Dear colleague,

A conduction band with the dispersion $E(1+\alpha E)=\hbar^2k^2/(2m)$, confined between two hard walls, has subband edges and in-plane masses in closed form. Three modes per subband suffice to show both. The conventions are these: $E$ is counted from the bulk band edge, $m$ is the isotropic mass at that edge, $\alpha>0$, the film fills $0<z<L$ with a flat potential, and $n=1,2,\dots$ The in-plane mass at a subband edge is defined by the curvature,

$$\frac1{m_n}=\frac1{\hbar^2}\left.\frac{\partial^2E_n}{\partial k^2}\right|_{k=0},$$

where from here on $k$ is the in-plane wave number and $x$ points along the in-plane wave vector.

**The model**

Take a conduction envelope $s$ at energy zero and two partner envelopes $\varphi_z,\varphi_x$ at energy $-\Delta$, coupled by a real constant $P$:

$$\begin{aligned}
Es&=P(\partial_z\varphi_z+\partial_x\varphi_x),\\
E\varphi_z&=-P\,\partial_zs-\Delta\varphi_z,\\
E\varphi_x&=-P\,\partial_xs-\Delta\varphi_x .
\end{aligned}$$

The hard wall is the condition $s=0$ at $z=0$ and $z=L$. Integration by parts in $z$ leaves boundary terms that each contain $s$ as a factor, so this condition makes the Hamiltonian symmetric, and $\varphi_z$ may stay finite at the walls.

With $q=n\pi/L$, three normalised modes close among themselves. Each carries the factor $e^{ikx}$:

- $S$: $s=\sqrt{2/L}\,\sin qz$
- $Z$: $\varphi_z=\sqrt{2/L}\,\cos qz$
- $X$: $\varphi_x=\sqrt{2/L}\,\sin qz$

The derivatives turn sine into cosine and back, so the equations become the matrix

$$H_n(k)=\begin{pmatrix}0&-Pq&iPk\\-Pq&-\Delta&0\\-iPk&0&-\Delta\end{pmatrix}.$$

Its characteristic polynomial factorises:

$$\det(E-H_n)=(E+\Delta)\left[E(E+\Delta)-P^2(q^2+k^2)\right].$$

One level sits at $-\Delta$. The other two obey the bracket. Choose

$$\Delta=\frac1\alpha,\qquad P^2=\frac{\hbar^2}{2m\alpha},$$

and multiply the bracket by $\alpha$. Setting it to zero gives

$$E(1+\alpha E)=e_n+\frac{\hbar^2k^2}{2m},\qquad e_n=\frac{\hbar^2\pi^2n^2}{2mL^2}.$$

This is the nonparabolic dispersion with the normal wave number fixed at $n\pi/L$.

**Levels and mass**

At $k=0$ the quadratic has two roots whose product is $-e_n/\alpha<0$. One is therefore positive, and it is the conduction level:

$$E_n=\frac{\sqrt{1+4\alpha e_n}-1}{2\alpha}.$$

For the mass, differentiate the dispersion twice with respect to $k$:

$$2\alpha\left(\frac{\partial E}{\partial k}\right)^2+(1+2\alpha E)\frac{\partial^2E}{\partial k^2}=\frac{\hbar^2}{m}.$$

The first derivative vanishes at $k=0$, so

$$m_n=m(1+2\alpha E_n)=m\sqrt{1+4\alpha e_n}.$$

The three modes also show where the extra mass comes from. At $k=0$ the conduction state is a mixture of $S$ and $Z$, with the weight

$$w_n=\frac{E_n+\Delta}{2E_n+\Delta}$$

on $S$. A small $k$ couples this state to $X$, with squared matrix element $P^2k^2w_n$ and energy denominator $E_n+\Delta$. Second-order perturbation theory then raises the level by

$$\frac{P^2k^2w_n}{E_n+\Delta}=\frac{P^2k^2}{2E_n+\Delta}=\frac{\hbar^2k^2}{2m(1+2\alpha E_n)}.$$

Confinement lowers the $S$ weight and widens the energy denominator. Both reduce the curvature, and together they give the mass found above.

**Numbers for a thin film**

Take a model semiconductor film with $L$ = 3 nm, an assumed $\alpha$ = 0.5 eV⁻¹ and an assumed isotropic mass $m$ = 0.2 $m_e$. The matrix parameters follow as $\Delta$ = 2 eV and $P$ = 0.617 eV nm. Here $\Delta$ is a model parameter set by $\alpha$, and the numbers below belong to this model.

| $n$ | $e_n$ (meV) | $E_n$ (meV) | $m_n/m_e$ | $w_n$ |
|---|---|---|---|---|
| 1 | 209 | 191 | 0.238 | 0.920 |
| 2 | 836 | 634 | 0.327 | 0.806 |

The column $e_n$ is the parabolic result, to which $E_n$ tends as $\alpha\to0$. The spacing of the two subbands is 444 meV, against 627 meV for the parabolic band. The reduction follows from $\partial E_n/\partial e_n=1/\sqrt{1+4\alpha e_n}<1$.

**Comparison with the general statement**

The general argument needs no partner envelopes. Let a single envelope $F$ obey

$$E(1+\alpha E)F=-\frac{\hbar^2}{2m}\nabla^2F,\qquad F=0\ \text{at the walls}.$$

Its solutions are $F\propto\sin(n\pi z/L)\,e^{ikx}$, which gives the same quadratic. In the three-envelope model, eliminating $\varphi_z$ and $\varphi_x$ at $E>0$ returns this equation with $F=s$. The two descriptions therefore have the same conduction subbands at every $k$, and not just at their edges.

A finite wave number makes the comparison concrete. For $n=1$ and $k$ = 1 nm⁻¹:

- The largest eigenvalue of the three-mode matrix is 341.2 meV.
- The general formula, with $e_1+\hbar^2k^2/(2m)$ in place of $e_1$, gives 341.2 meV.
- The parabola $E_1+\hbar^2k^2/(2m_1)$ gives 350.7 meV.

The parabola lies higher because $E$ is a concave function of $\hbar^2k^2/(2m)$, and the parabola is its tangent at $k=0$. The mass $m_n$ thus describes the subband edge, while the full square root describes the subband.

The full square root is compared with the parabola $E_n+\hbar^2k^2/(2m_n)$ for the first two subbands, with $L$ = 3 nm, $\alpha$ = 0.5 eV⁻¹ and $m$ = 0.2 $m_e$ held fixed. Each pair of curves starts together at the subband edge and separates as $k$ grows, with the wider gap for $n=1$.

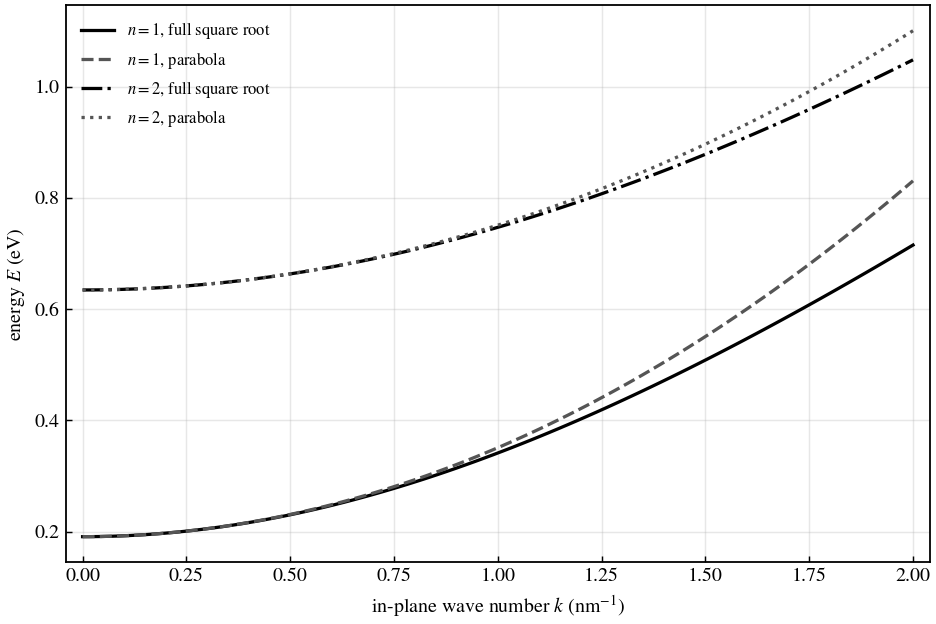

**Two relations for your data**

First, subtracting $m_n=m(1+2\alpha E_n)$ for two subbands removes the band-edge energy:

$$\alpha m=\frac{m_2-m_1}{2(E_2-E_1)}.$$

Within the model, two edge masses and one subband spacing yield the product $\alpha m$ without the film thickness. With the values in the table, the right-hand side is 0.100 $m_e$ per eV, equal to the product of the assumed inputs.

Second, suppose the bulk mass is $m_z$ along the film normal and $m_x$ along the in-plane direction of motion, with these directions as principal axes. Give the two couplings separate values, $P_z^2=\hbar^2/(2m_z\alpha)$ and $P_x^2=\hbar^2/(2m_x\alpha)$. The bracket in the characteristic polynomial becomes $E(E+\Delta)-P_z^2q^2-P_x^2k^2$, and the same steps lead to

$$e_n=\frac{\hbar^2\pi^2n^2}{2m_zL^2},\qquad m_{x,n}=m_x\sqrt{1+4\alpha e_n}.$$

The normal mass sets the confinement energy and, through it, the enhancement factor. The in-plane mass is what that factor multiplies.